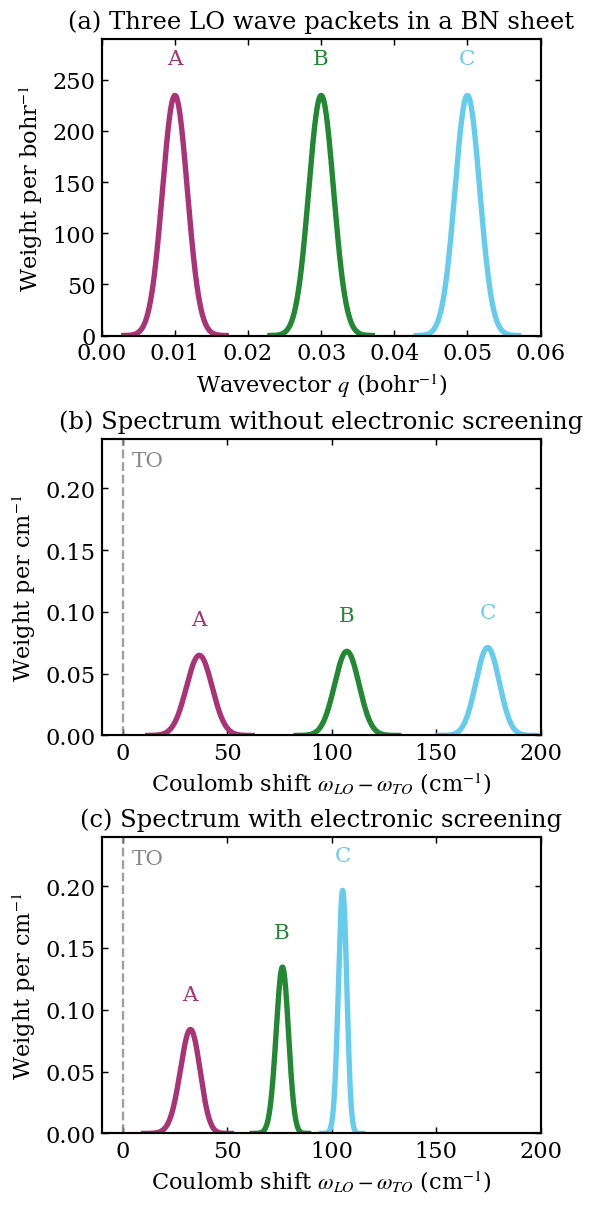

Let's get a speed out of this figure, though no axis shows one.

Start at the top. These are three packets of longitudinal optical (LO) phonons in a free-standing boron nitride sheet, equally tall and equally wide in wavevector. Now follow the light blue one, C, down to the bottom panel. It has become a needle. Nothing is damped in this harmonic model, so the width doesn't tell us a lifetime. It tells us how much frequency the packet's spread of wavevectors covers, and that is the group velocity.

The heights give it to us directly. Weight is conserved when we change axes, so for a narrow packet

$$v_g=\frac{d\omega}{dq}\approx\frac{\text{peak height in (a)}}{\text{peak height in (c)}}.$$

The ratio comes out in cm$^{-1}$ bohr, and one of those is very nearly 10 m/s.

I'll do A. The top panel gives about 235, the bottom one about 0.085. The ratio is roughly 2800, so A travels at about 28 km/s.

You do C. Read its peak in the bottom panel and divide.

You should have a bit less than half of A's speed. Now take C's height from the middle panel instead, where the electrons aren't allowed to respond. There C is almost three times as fast as your answer, and the three peaks are nearly level: without screening, all three packets travel at similar speeds.

So the electrons do the slowing, and they do it selectively. They weaken the field of the ionic wave by a factor $1+rq$, where $r$ is the sheet's screening length. Long waves hardly notice; shorter ones lose much of the stiffening that made their frequency climb.

One condition on your number: the model uses rough inputs and keeps only the Coulomb part of the dispersion. Short-range forces add their own slope, and in a real sheet that would change C's speed.